# Hydrogen demand for stripping a dichalcogenide film

Hydrogen strips a metal dichalcogenide $\mathrm{MX_2}$ of its chalcogen X by

$$\mathrm{MX_2(s)+2\,H_2(g)=M(s)+2\,H_2X(g)} .$$

The metal stays behind and the chalcogen leaves as $\mathrm{H_2X}$. Stoichiometry asks for 2 mol of $\mathrm{H_2}$ per mole of $\mathrm{MX_2}$. Equilibrium asks for more, because the reaction stops while part of the hydrogen is still unreacted. If $r$ is the equilibrium ratio $p_{\mathrm{H_2X}}/p_{\mathrm{H_2}}$, the least amount of hydrogen that must be fed per mole of $\mathrm{MX_2}$ is

$$\nu_{\min}=2\left(1+\frac1r\right).$$

The derivation below finds $r$ from the reaction Gibbs energy, shows that the gas cannot pass this ratio, and then counts molecules.

## Premises and conventions

1. $\mathrm{MX_2}$ and M are pure, separate solids with bulk properties. No other condensed phase forms, and the chemical potentials of the solids are taken as independent of pressure.
2. The gas is ideal and has the uniform temperature $T$ wherever it touches the film.
3. Hydrogen occurs in the gas as $\mathrm{H_2}$ and $\mathrm{H_2X}$ alone. The chalcogen leaves as $\mathrm{H_2X}$ alone, so elemental chalcogen vapour is left out. A later section derives what this omission costs.
4. The feed is $\mathrm{H_2}$, with or without an inert gas, and contains no $\mathrm{H_2X}$. Hydrogen present in the reactor at the start counts as fed.
5. The gas moves in parcels that may mix but do not separate into their components.
6. The reaction is driven by heat and composition alone, without plasma or light.

All amounts are in moles. Standard chemical potentials $\mu^\circ$ refer to the temperature $T$ and a common standard pressure $p^\circ$. The standard reaction Gibbs energy, per mole of $\mathrm{MX_2}$, is

$$\Delta G^\circ=\mu^\circ_{\mathrm M}+2\mu^\circ_{\mathrm{H_2X}}-\mu^\circ_{\mathrm{MX_2}}-2\mu^\circ_{\mathrm{H_2}} .$$

## Step 1: Gibbs energy of a gas parcel and the film

Take a parcel that was fed with $N$ moles of $\mathrm{H_2}$ and $I$ moles of inert gas, and let it have reduced $\xi$ moles of $\mathrm{MX_2}$. Each mole reduced consumes two moles of $\mathrm{H_2}$ and forms two moles of $\mathrm{H_2X}$:

$$n_{\mathrm{H_2}}=N-2\xi,\qquad n_{\mathrm{H_2X}}=2\xi,\qquad n_{\rm total}=N+I .$$

The total does not depend on $\xi$. In an ideal gas at total pressure $P$, species $i$ has the chemical potential

$$\mu_i=\mu_i^\circ+RT\ln\frac{n_iP}{n_{\rm total}\,p^\circ}.$$

Multiply each potential by its amount and add the solids. The terms in $\ln(P/p^\circ)$ sum to $(N+I)RT\ln(P/p^\circ)$, which is constant at fixed $T$ and $P$. The inert gas also contributes a constant. What remains is

$$G(\xi)=\text{const}+\xi\,\Delta G^\circ+RT\left[(N-2\xi)\ln\frac{N-2\xi}{N+I}+2\xi\ln\frac{2\xi}{N+I}\right].$$

Differentiate the bracket. Its first term gives $-2\ln\frac{N-2\xi}{N+I}-2$ and its second gives $2\ln\frac{2\xi}{N+I}+2$. The constants $-2$ and $+2$ cancel, and so does $N+I$ in the difference of the logarithms:

$$\frac{dG}{d\xi}=\Delta G^\circ+2RT\ln\frac{2\xi}{N-2\xi}.$$

The argument of the logarithm is the ratio in the gas,

$$q=\frac{2\xi}{N-2\xi}=\frac{n_{\mathrm{H_2X}}}{n_{\mathrm{H_2}}}=\frac{p_{\mathrm{H_2X}}}{p_{\mathrm{H_2}}} .$$

## Step 2: The equilibrium ratio

At equilibrium $dG/d\xi=0$ and $q=r$. Hence

$$r=\exp\left(-\frac{\Delta G^\circ}{2RT}\right).$$

The factor 2 in the denominator arises because the reaction as written has the equilibrium constant $K=r^2$. Neither the total pressure nor the inert gas appears in $r$, since the reaction leaves the number of gas molecules unchanged.

Inserting $\Delta G^\circ=-2RT\ln r$ into the derivative gives

$$\frac{dG}{d\xi}=2RT\ln\frac qr .$$

At fixed temperature and pressure a spontaneous change lowers $G$. Reduction can therefore proceed while $q<r$, and it cannot carry the gas to $q>r$. The second derivative,

$$\frac{d^2G}{d\xi^2}=\frac{2RTN}{\xi\,(N-2\xi)}>0\qquad(0<\xi<N/2),$$

confirms that the stationary point is a minimum.

## Step 3: No parcel exceeds the equilibrium conversion

It is convenient to describe a parcel by the converted fraction of its hydrogen,

$$f=\frac{2\xi}{N}=\frac{q}{1+q}.$$

The second form follows from $q=f/(1-f)$. Since $f$ increases with $q$, the condition $q\le r$ is the same as

$$f\le f_{\rm eq}=\frac{r}{1+r}.$$

Each parcel enters with $f=0$. Two processes can then change $f$:

- **Reaction at the film.** By Step 2 it raises $f$ no further than $f_{\rm eq}$.
- **Mixing.** When parcels with hydrogen inputs $N_1$ and $N_2$ merge, the new fraction is

$$f=\frac{N_1f_1+N_2f_2}{N_1+N_2}.$$

This is a weighted mean, so it cannot exceed the larger of $f_1$ and $f_2$.

Thus $f\le f_{\rm eq}$ holds for every parcel at every time, whatever the flow pattern allowed by the premises. Changes of pressure along the reactor do not alter this conclusion, because $r$ does not depend on pressure.

## Step 4: Count the hydrogen

Let $N$ now be all the hydrogen fed during the process and $\xi$ all the $\mathrm{MX_2}$ reduced. The overall converted fraction $2\xi/N$ is again a weighted mean over the parcels, so

$$\frac{2\xi}{N}\le\frac{r}{1+r}.$$

Both sides are positive. Taking reciprocals reverses the inequality, and multiplication by 2 gives

$$\boxed{\;\frac N\xi\;\ge\;\nu_{\min}=2\,\frac{1+r}{r}=2\left(1+\frac1r\right)\;}$$

Equality requires that every parcel leaves with $q=r$, that is, saturated with $\mathrm{H_2X}$. The two parts of the result have separate meanings. The term 2 is the hydrogen that leaves bound in $\mathrm{H_2X}$. The term $2/r$ is the unreacted hydrogen that must accompany two moles of $\mathrm{H_2X}$ at the ratio $r$.

For $r\to\infty$ the demand tends to the stoichiometric value 2. For $r\to0$ the product $r\,\nu_{\min}$ tends to 2, so the demand grows as $2/r$.

The full demand $\nu_{\min}$ is compared with its two limits, $2/r$ and the stoichiometric value 2, over a range of equilibrium ratios $r$ for a feed free of $\mathrm{H_2X}$. The limits cross at $r=1$, where the full demand is twice either of them. Towards smaller $r$ it approaches the line $2/r$, and towards larger $r$ it levels off at the stoichiometric value.

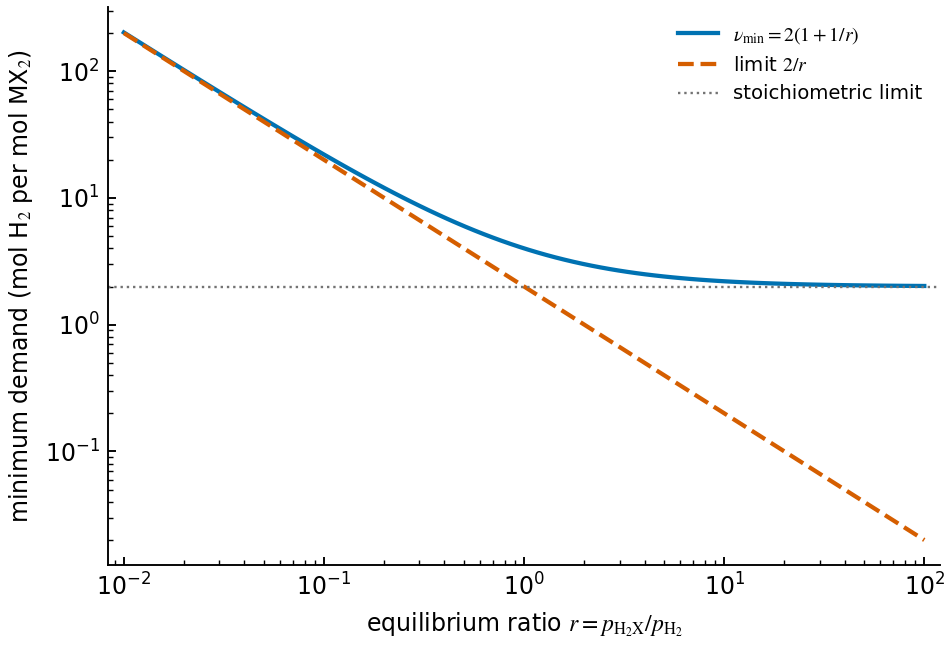

If all the gas leaves at a ratio $q$ below $r$, the same count with $q$ in place of $r$ gives the actual demand

$$\nu(q)=2\left(1+\frac1q\right)>\nu_{\min}.$$

Gas that leaves half saturated, with $q=r/2$, thus requires $2+4/r$ moles instead of $2+2/r$.

## How temperature changes the demand

The Gibbs–Helmholtz relation $d(\Delta G^\circ/T)/dT=-\Delta H^\circ/T^2$, with $\Delta H^\circ$ the standard reaction enthalpy per mole of $\mathrm{MX_2}$, gives

$$\frac{d\ln r}{dT}=\frac{\Delta H^\circ}{2RT^2}.$$

From $\ln\nu_{\min}=\ln2+\ln(1+r)-\ln r$ follows

$$\frac{d\ln\nu_{\min}}{d\ln r}=\frac{r}{1+r}-1=-\frac1{1+r}.$$

The product of the two derivatives is

$$\frac{d\ln\nu_{\min}}{dT}=-\frac{\Delta H^\circ}{2RT^2(1+r)} .$$

For an endothermic reduction, $\Delta H^\circ>0$, a higher temperature lowers the hydrogen demand.

## Feed that already contains the hydride

Recycled hydrogen may bring $\mathrm{H_2X}$ with it. Replace premise 4 by a feed with the ratio $q_0=n_{\mathrm{H_2X}}/n_{\mathrm{H_2}}<r$, and let $N$ still denote the moles of $\mathrm{H_2}$ fed. After reduction of $\xi$ moles of $\mathrm{MX_2}$ the gas holds $N-2\xi$ moles of $\mathrm{H_2}$ and $q_0N+2\xi$ moles of $\mathrm{H_2X}$. The argument of Step 3 applies with a different starting fraction, so the overall ratio obeys

$$\frac{q_0N+2\xi}{N-2\xi}\le r .$$

Multiplying by the positive denominator and collecting terms gives $2\xi(1+r)\le(r-q_0)N$, or

$$\frac N\xi\ge\frac{2(1+r)}{r-q_0}=\nu_{\min}\,\frac{r}{r-q_0}.$$

A feed with $q_0=r/2$ doubles the minimum demand. At $q_0=r$ the feed is already in equilibrium with the two solids and reduces nothing.

## What the omission of elemental vapour costs

Suppose that the saturated gas also carries chalcogen as $\mathrm{X_2}$ molecules, and define

$$s=\frac{p_{\mathrm{X_2}}}{p_{\mathrm{H_2}}}.$$

Let $h$ moles of $\mathrm{H_2}$ leave the reactor. They are accompanied by $rh$ moles of $\mathrm{H_2X}$ and $sh$ moles of $\mathrm{X_2}$. The hydrogen and chalcogen balances are

$$N=h(1+r),\qquad 2\xi=h(r+2s).$$

Dividing them gives the demand with elemental vapour,

$$\nu_s=\frac{2(1+r)}{r+2s}=\frac{\nu_{\min}}{1+2\,p_{\mathrm{X_2}}/p_{\mathrm{H_2X}}} .$$

Elemental vapour lowers the hydrogen demand, because it removes chalcogen without consuming hydrogen. The relative reduction $1-\nu_s/\nu_{\min}$ stays at or below a chosen tolerance $\delta$ if

$$\frac{p_{\mathrm{X_2}}}{p_{\mathrm{H_2X}}}\le\frac{\delta}{2(1-\delta)} .$$

This is a quantitative form of the condition that elemental vapour be negligible.

## Illustration: a WSe₂ film in hydrogen

A 10 nm film of WSe₂ covers one side of a wafer of 300 mm diameter. It is reduced to tungsten in pure hydrogen at 900 K. The thickness refers to 300 K, and the film is taken as fully dense, with the lattice constants of the bulk solid.

**Equilibrium ratio.** The model assumes $\Delta G^\circ=$ 150 kJ/mol at the process temperature, per mole of WSe₂. Step 2 then gives

$r=\exp[-\Delta G^\circ/(2RT)]=$ 4.44 × 10⁻⁵.

**Demand per mole.** The boxed result gives

$\nu_{\min}=2(1+1/r)=$ 4.51 × 10⁴ mol of H₂ per mole of WSe₂.

This is 2.25 × 10⁴ times the stoichiometric amount.

**Amount of WSe₂.** The compiled lattice constants at 300 K are $a=$ 3.282 Å and $c=$ 12.96 Å (listed by arXiv:1605.07067). The hexagonal cell has the volume $\sqrt3\,a^2c/2$. In the 2H structure it spans two layers with one formula unit each, so the volume per formula unit is

$$V_{\rm f}=\frac{\sqrt3}{4}\,a^2c .$$

Its value is 60.4 Å³. A film of thickness $d$ contains $d/(N_{\rm A}V_{\rm f})$ moles per area, with $N_{\rm A}$ the Avogadro constant. This is 2.75 × 10⁻⁴ mol/m², or 1.94 × 10⁻⁵ mol on the whole wafer.

**Hydrogen for the wafer.** Multiplication by $\nu_{\min}$ gives at least 0.875 mol of H₂.

**Shortest time.** Let the hydrogen flow be 20 cm³/s, stated as the volume of ideal gas at 273.15 K and 101325 Pa. This corresponds to 8.92 × 10⁻⁴ mol/s. If the reactor contains no hydrogen at the start, the supply takes, even when all the gas leaves saturated, at least

$t_{\min}=$ 981 s.

**Vapour condition.** Let the partial pressures of H₂ and H₂Se add up to 100 kPa. The saturated gas then has

$p_{\mathrm{H_2Se}}=\dfrac{r}{1+r}\,(p_{\mathrm{H_2}}+p_{\mathrm{H_2Se}})=$ 4.44 Pa.

For a tolerance $\delta$ of 1 %, the pressure of Se₂ must not exceed 0.0224 Pa. The illustration takes this condition as met.

The hydrogen amount, the time and the vapour limit rest on the assumed $\Delta G^\circ$ and are results of the model. For this model film, the minimum supply is **0.875 mol of H₂ per wafer**.